\section{Photodetachment in a static electric field}

\subsection{Model and statement of the result}

We model a negative ion such as H$^-$ or Li$^-$ as one electron bound in an $s$ state to a neutral core fixed at the origin. Atomic units are used ($\hbar=m_e=q_e=4\pi\epsilon_0=1$), and $\alpha$ is the fine-structure constant. The bound state has energy $-\kappa^2/2$ and is taken to be $\psi_i=\sqrt{\kappa/2\pi}\,e^{-\kappa r}/r$. A uniform static field $F>0$ points along $+z$. We assume that it leaves $\psi_i$ unchanged and that the detached electron feels the field but not the core, so that its Hamiltonian is
\begin{equation}
H=\tfrac12 p^2+Fz .
\end{equation}

Light with electric field $\mathcal{E}\cos\omega t$, polarised along $z$, raises the electron to the energy $E=\omega-\kappa^2/2$, measured from the zero-field threshold. For dipole coupling in first order, the golden rule gives the rate $2\pi(\mathcal{E}/2)^2\langle\chi|\delta(E-H)|\chi\rangle$, with the source $\chi=z\psi_i$. Division by the photon flux $\mathcal{E}^2/(8\pi\alpha\omega)$ gives the cross section
\begin{equation}
\sigma=4\pi^2\alpha\omega\,\langle\chi|\delta(E-H)|\chi\rangle .
\end{equation}

Define
\begin{equation}
k=\sqrt{2|E|},\qquad \beta=(2F)^{1/3},\qquad
S=\frac{2k^3}{3F}=\frac{4\sqrt2\,|E|^{3/2}}{3F}.
\end{equation}
We assume $k\ll\kappa$ and $\beta\ll\kappa$, so that a continuum wave $\psi$ varies slowly across the source, and keep the first contributing term of its Taylor series. Since $\chi$ is odd in $z$ and even in $x$ and $y$,
\begin{equation}
\langle\chi|\psi\rangle=C\,\partial_z\psi(0),\qquad
C=\int z^2\psi_i\,d^3r=\sqrt{\frac{32\pi}{\kappa^7}} .
\end{equation}
The ion thus acts as a point source of $p$ waves:
\begin{equation}
\sigma=4\pi^2\alpha\omega C^2\,W(E),\qquad
W(E)=\partial_z\partial_{z'}\langle\mathbf r|\delta(E-H)|\mathbf r'\rangle\Big|_{\mathbf r=\mathbf r'=0}.
\label{eq:pd-W}
\end{equation}
For $F=0$ and $E>0$, plane waves of momentum $\mathbf q$ give
\begin{equation}
W_0=\int\frac{d^3q}{(2\pi)^3}\,q_z^2\,\delta\!\left(E-\tfrac12q^2\right)=\frac{k^3}{6\pi^2},
\label{eq:pd-W0}
\end{equation}
which can be written as $FS/4\pi^2$. Let $\sigma_0$ be the corresponding cross section at the same photon energy. We shall show in two ways that, for $S\gg1$,
\begin{equation}
\sigma=\sigma_0\left[1+\frac{\cos S}{S}+O(S^{-2})\right]\qquad(E>0),
\label{eq:pd-above}
\end{equation}
\begin{equation}
\sigma=\tfrac12\alpha\omega C^2F\,e^{-S}\left[1+O(S^{-1})\right]\qquad(E<0).
\label{eq:pd-below}
\end{equation}

\subsection{First derivation: sum over stationary states}

The Hamiltonian separates into free transverse motion and motion along $z$. Its eigenfunctions are $(2\pi)^{-1}e^{i\mathbf q_\perp\cdot\mathbf r}\varphi_\varepsilon(z)$, with energy $q_\perp^2/2+\varepsilon$, where $-\tfrac12\varphi_\varepsilon''+Fz\varphi_\varepsilon=\varepsilon\varphi_\varepsilon$. Introduce the energy scale
\begin{equation}
E_s=\frac{F}{\beta}=\frac{\beta^2}{2}=\left(\frac{F^2}{2}\right)^{1/3}.
\end{equation}
In the variable $\beta z-\varepsilon/E_s$ the longitudinal equation is Airy's equation. For every real $\varepsilon$ the solution that decays as $z\to+\infty$ is
\begin{equation}
\varphi_\varepsilon(z)=N\,\mathrm{Ai}\!\left(\beta z-\varepsilon/E_s\right).
\end{equation}
The relation $\int\mathrm{Ai}(\xi-a)\,\mathrm{Ai}(\xi-b)\,d\xi=\delta(a-b)$ gives $\int\varphi_\varepsilon\varphi_{\varepsilon'}\,dz=N^2(E_s/\beta)\,\delta(\varepsilon-\varepsilon')$. Normalisation in energy therefore requires $N^2=\beta/E_s=2/\beta$.

Insert these states in Eq.~\eqref{eq:pd-W}. Since $d^2q_\perp=2\pi\,d(q_\perp^2/2)$, the delta function removes the transverse integral and restricts $\varepsilon$ to values below $E$:
\begin{equation}
W=\int\frac{d^2q_\perp}{(2\pi)^2}\int d\varepsilon\,\varphi_\varepsilon'(0)^2\,
\delta\!\left(E-\varepsilon-\tfrac12q_\perp^2\right)
=\frac{1}{2\pi}\int_{-\infty}^{E}\varphi_\varepsilon'(0)^2\,d\varepsilon .
\end{equation}
With $\xi=-\varepsilon/E_s$ and $N^2\beta^2E_s=2F$, this becomes
\begin{equation}
W=\frac{F}{\pi}D(u),\qquad D(u)=\int_{-u}^{\infty}\mathrm{Ai}'(\xi)^2\,d\xi,\qquad u=\frac{E}{E_s}.
\label{eq:pd-D}
\end{equation}
From $\mathrm{Ai}''=\xi\,\mathrm{Ai}$ it follows that the derivative of $2\,\mathrm{Ai}\,\mathrm{Ai}'+\xi\,\mathrm{Ai}'^2-\xi^2\mathrm{Ai}^2$ is $3\,\mathrm{Ai}'^2$. This combination vanishes at $+\infty$, so
\begin{equation}
D(u)=\tfrac13\left[u^2\mathrm{Ai}(-u)^2+u\,\mathrm{Ai}'(-u)^2-2\,\mathrm{Ai}(-u)\,\mathrm{Ai}'(-u)\right].
\label{eq:pd-airy}
\end{equation}

The two dimensionless variables are related by $S=\tfrac43|u|^{3/2}$. For large positive $u$, with $\theta=S/2-\pi/4$, the Airy functions have the expansions
\begin{equation}
\begin{aligned}
\mathrm{Ai}(-u)&=\frac{u^{-1/4}}{\sqrt\pi}\left[\cos\theta+\frac{5}{36S}\sin\theta+O(S^{-2})\right],\\
\mathrm{Ai}'(-u)&=\frac{u^{1/4}}{\sqrt\pi}\left[\sin\theta+\frac{7}{36S}\cos\theta+O(S^{-2})\right].
\end{aligned}
\end{equation}
The terms in $1/S$ must be kept, because the first two products in Eq.~\eqref{eq:pd-airy} carry the factor $u^{3/2}=3S/4$. Using $\sin2\theta=-\cos S$, we find that these two products sum to $(3S-\cos S)/4\pi$, while the third term contributes $(\cos S)/\pi$. Hence
\begin{equation}
W=\frac{F}{4\pi^2}\left[S+\cos S+O(S^{-1})\right],
\end{equation}
and division by $W_0=FS/4\pi^2$ gives Eq.~\eqref{eq:pd-above}.

For large negative $u$ the whole range of integration in Eq.~\eqref{eq:pd-D} lies where $\mathrm{Ai}'(\xi)^2\simeq(\sqrt\xi/4\pi)\,e^{-w}$, with $w=\tfrac43\xi^{3/2}$ and relative corrections of order $1/w$. Since $dw=2\sqrt\xi\,d\xi$,
\begin{equation}
D\simeq\frac{1}{8\pi}\int_S^\infty e^{-w}\,dw=\frac{e^{-S}}{8\pi}.
\end{equation}
Thus $W\simeq Fe^{-S}/8\pi^2$, which is Eq.~\eqref{eq:pd-below}.

The plot below shows $4\pi^2W/F=4\pi D(u)$ against $u=E/E_s$, a curve that is the same for every field strength, together with the large-$S$ forms, $S+\cos S$ above threshold and $\tfrac12e^{-S}$ below, and the zero-field result, which is $S$ above threshold and zero below. The Airy form rises from an exponential tail, passes smoothly through $E=0$ and then climbs in steps about the zero-field curve. The large-$S$ forms follow it closely except near threshold, where they fail to join.

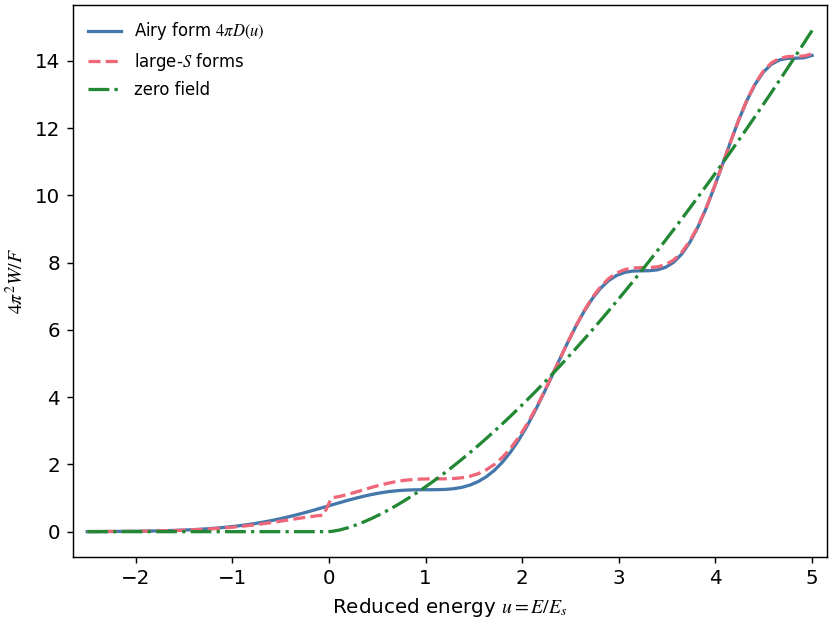

\subsection{Second derivation: Green function and returning orbit}

The retarded Green function $G=(E+i0-H)^{-1}$ is a one-sided Fourier transform of the evolution operator, and
\begin{equation}
\delta(E-H)=-\frac1\pi\,\mathrm{Im}\,G=\frac{1}{2\pi}\int_{-\infty}^{\infty}dt\,e^{iEt}e^{-iHt}.
\end{equation}
We move the path of integration to $\mathrm{Im}\,t=-\eta<0$. This multiplies $\delta(E-H)$ by $e^{\eta(E-H)}$ and so leaves it unchanged.

For a Lagrangian that is at most quadratic, the propagator is given by Van Vleck's formula in terms of the classical action $A$. The path from $\mathbf r'$ to $\mathbf r$ in time $t$ has uniform transverse motion and $z(\tau)=z'+v\tau-F\tau^2/2$, with $v=(z-z')/t+Ft/2$. Integrating the Lagrangian $\tfrac12\dot{\mathbf r}^2-Fz$ along it gives
\begin{equation}
\begin{aligned}
K&=\langle\mathbf r|e^{-iHt}|\mathbf r'\rangle=(2\pi it)^{-3/2}e^{iA},\\
A&=\frac{|\mathbf r-\mathbf r'|^2}{2t}-\frac{Ft}{2}(z+z')-\frac{F^2t^3}{24}.
\end{aligned}
\end{equation}
The power of $it$ takes its principal value, with the cut along the positive imaginary $t$ axis. The two derivatives in Eq.~\eqref{eq:pd-W} multiply $K$ by $i\,\partial_z\partial_{z'}A-\partial_zA\,\partial_{z'}A$. At the origin this gives
\begin{equation}
W=\frac{1}{2\pi}\int\frac{dt}{(2\pi it)^{3/2}}\left[\frac{1}{it}-\frac{F^2t^2}{4}\right]e^{i\Phi(t)},
\qquad \Phi=Et-\frac{F^2t^3}{24}.
\label{eq:pd-time}
\end{equation}
On the shifted path the integrand falls off as a Gaussian in $\mathrm{Re}\,t$, so the integral converges.

For $E>0$ the phase is stationary at $t=\pm T$, where
\begin{equation}
T=\frac{2k}{F},\qquad \Phi(T)=\frac{2k^3}{3F}=S,\qquad \Phi''(T)=-\frac{Fk}{2}.
\end{equation}
Here $T$ is the return time of an electron that leaves the origin along $+z$ with speed $k$ and is turned back at $z=E/F$. The phase $S$ equals the action $\oint p_z\,dz$ of this closed orbit. With $t=T\lambda$ the phase is $S(3\lambda-\lambda^3)/2$, so $S$ is the large parameter of the method of steepest descent. We deform the path into three pieces: one through $-T$ that ends at $+i\infty$, a loop from $+i\infty$ around the origin and back, and one from $+i\infty$ through $+T$.

The loop is governed by $|t|\sim1/E$, where the field-dependent terms have relative size $F^2/E^3\propto S^{-2}$. Dropping them and using Hankel's integral for the gamma function, we obtain
\begin{equation}
W_{\rm dir}=\frac{1}{(2\pi)^{5/2}}\int\frac{e^{iEt}\,dt}{(it)^{5/2}}
=\frac{E^{3/2}}{(2\pi)^{3/2}\,\Gamma(5/2)}=\frac{k^3}{6\pi^2}.
\end{equation}
Short times therefore reproduce the zero-field value~\eqref{eq:pd-W0}.

At $t=T$ the bracket in Eq.~\eqref{eq:pd-time} equals $-k^2[1+i/(3S)]$. Its leading part is the product of the outgoing momentum $+k$ and the returning momentum $-k$. The Gaussian integral across the saddle supplies $\sqrt{4\pi/Fk}\,e^{-i\pi/4}$, and the propagator supplies the phase $e^{-3i\pi/4}$. Up to a relative correction of order $1/S$, the orbit contributes
\begin{equation}
W_+=\frac{1}{2\pi}\,\frac{e^{-3i\pi/4}}{(2\pi T)^{3/2}}\,(-k^2)\,
\sqrt{\frac{4\pi}{Fk}}\;e^{-i\pi/4}e^{iS}=\frac{F}{8\pi^2}\,e^{iS}.
\end{equation}
The minus sign from the reversal of the momentum has cancelled the phase $e^{-i\pi}$. The saddle at $-T$ gives the complex conjugate. The three pieces add up to $W_0+(F/4\pi^2)\cos S$, which is Eq.~\eqref{eq:pd-above}. The oscillation is thus the interference of the returning wave with the source. Since $dS/dE=T$, its local period in energy is $2\pi/T$.

For $E<0$ the stationary points are $t=\pm iT$, again with $T=2k/F$. Choose $\eta=T$, so that the path runs through the lower one without meeting the cut. On $t=s-iT$, with $s$ real,
\begin{equation}
i\Phi=-S-\frac{Fk}{4}s^2-i\,\frac{F^2s^3}{24}.
\end{equation}
At $s=0$ we have $it=T$, and the bracket is $k^2[1+1/(3S)]$. To leading order,
\begin{equation}
W\simeq\frac{1}{2\pi}\,\frac{k^2}{(2\pi T)^{3/2}}\sqrt{\frac{4\pi}{Fk}}\;e^{-S}=\frac{F}{8\pi^2}\,e^{-S},
\end{equation}
which is Eq.~\eqref{eq:pd-below}. The exponent is now $S=2\int|p_z|\,dz$, taken across the forbidden region between $z=-|E|/F$ and the origin. The tail therefore describes tunnelling through the triangular barrier.

\subsection{What each route assumes}

Both routes start from Eq.~\eqref{eq:pd-W} and share its premises: one active $s$ electron whose bound state is unaffected by the static field, no interaction with the core after detachment, first-order dipole coupling polarised along the field, and a point source, $k,\beta\ll\kappa$. The use of the golden rule further presumes monochromatic light that acts for a time long compared with $T$ and $1/E_s$ without depleting the bound state.

The first route assumes that the motion separates and that the Airy states form a complete set. It places no condition on $S$ before the final expansion, so Eqs.~\eqref{eq:pd-D} and \eqref{eq:pd-airy} hold through threshold. There $\mathrm{Ai}(0)\,\mathrm{Ai}'(0)=-1/(2\sqrt3\,\pi)$ gives a cross section linear in the field:
\begin{equation}
\sigma(E=0)=\frac{4\alpha\omega C^2F}{3\sqrt3}.
\label{eq:pd-threshold}
\end{equation}

The second route uses no eigenfunctions. It assumes a quadratic Lagrangian, which makes Eq.~\eqref{eq:pd-time} valid for either sign of $E$. The separation into a direct term and an orbit term requires in addition that the width of each saddle, $|\Phi''|^{-1/2}=T/\sqrt{3S}$, be small compared with its distance $T$ from the branch point. This is the condition $S\gg1$. With the point-source premise, Eqs.~\eqref{eq:pd-above} and \eqref{eq:pd-below} therefore apply for $F\ll k^3\ll\kappa^3$.

\subsection{A model of Li$^-$ near threshold}

Take a field of 10 kV/cm and an assumed binding energy of 0.6 eV; the values below belong to this model. The energy scale is $E_s=3.36$ meV, and $\beta/\kappa=0.075$. The ratio $\sigma/\sigma_0=4\pi D/S$ is a function of $E/E_s$ and does not involve the binding energy. At successive extrema of $\cos S$ it takes the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$S$ & $E$ (meV) & $4\pi D/S$ & $1+(\cos S)/S$\\
\hline
$\pi$ & 5.96 & 0.633 & 0.682\\
$2\pi$ & 9.46 & 1.152 & 1.159\\
$3\pi$ & 12.4 & 0.889 & 0.894\\
$4\pi$ & 15.0 & 1.077 & 1.080\\
\hline
\end{tabular}
\end{center}

In the last three rows the closed-orbit formula agrees with the Airy form to within 1 per cent, and in the last row $k/\kappa=0.16$. The orbit with $S=2\pi$ turns back 9.46 nm from the core and returns after 0.656 ps.

At threshold, where the zero-field cross section vanishes, Eq.~\eqref{eq:pd-threshold} gives 3.77 pm$^2$. At $E=-2E_s$, which lies 6.73 meV below threshold, $W$ has fallen to 0.016 of its threshold value. Finally, Eq.~\eqref{eq:pd-D} gives $dD/du=\mathrm{Ai}'(-u)^2\ge0$, so $W$ never decreases with energy. The oscillation about $W_0$ forms a staircase whose flat points are the zeros of $\mathrm{Ai}'(-u)$, the first at $E=3.43$ meV.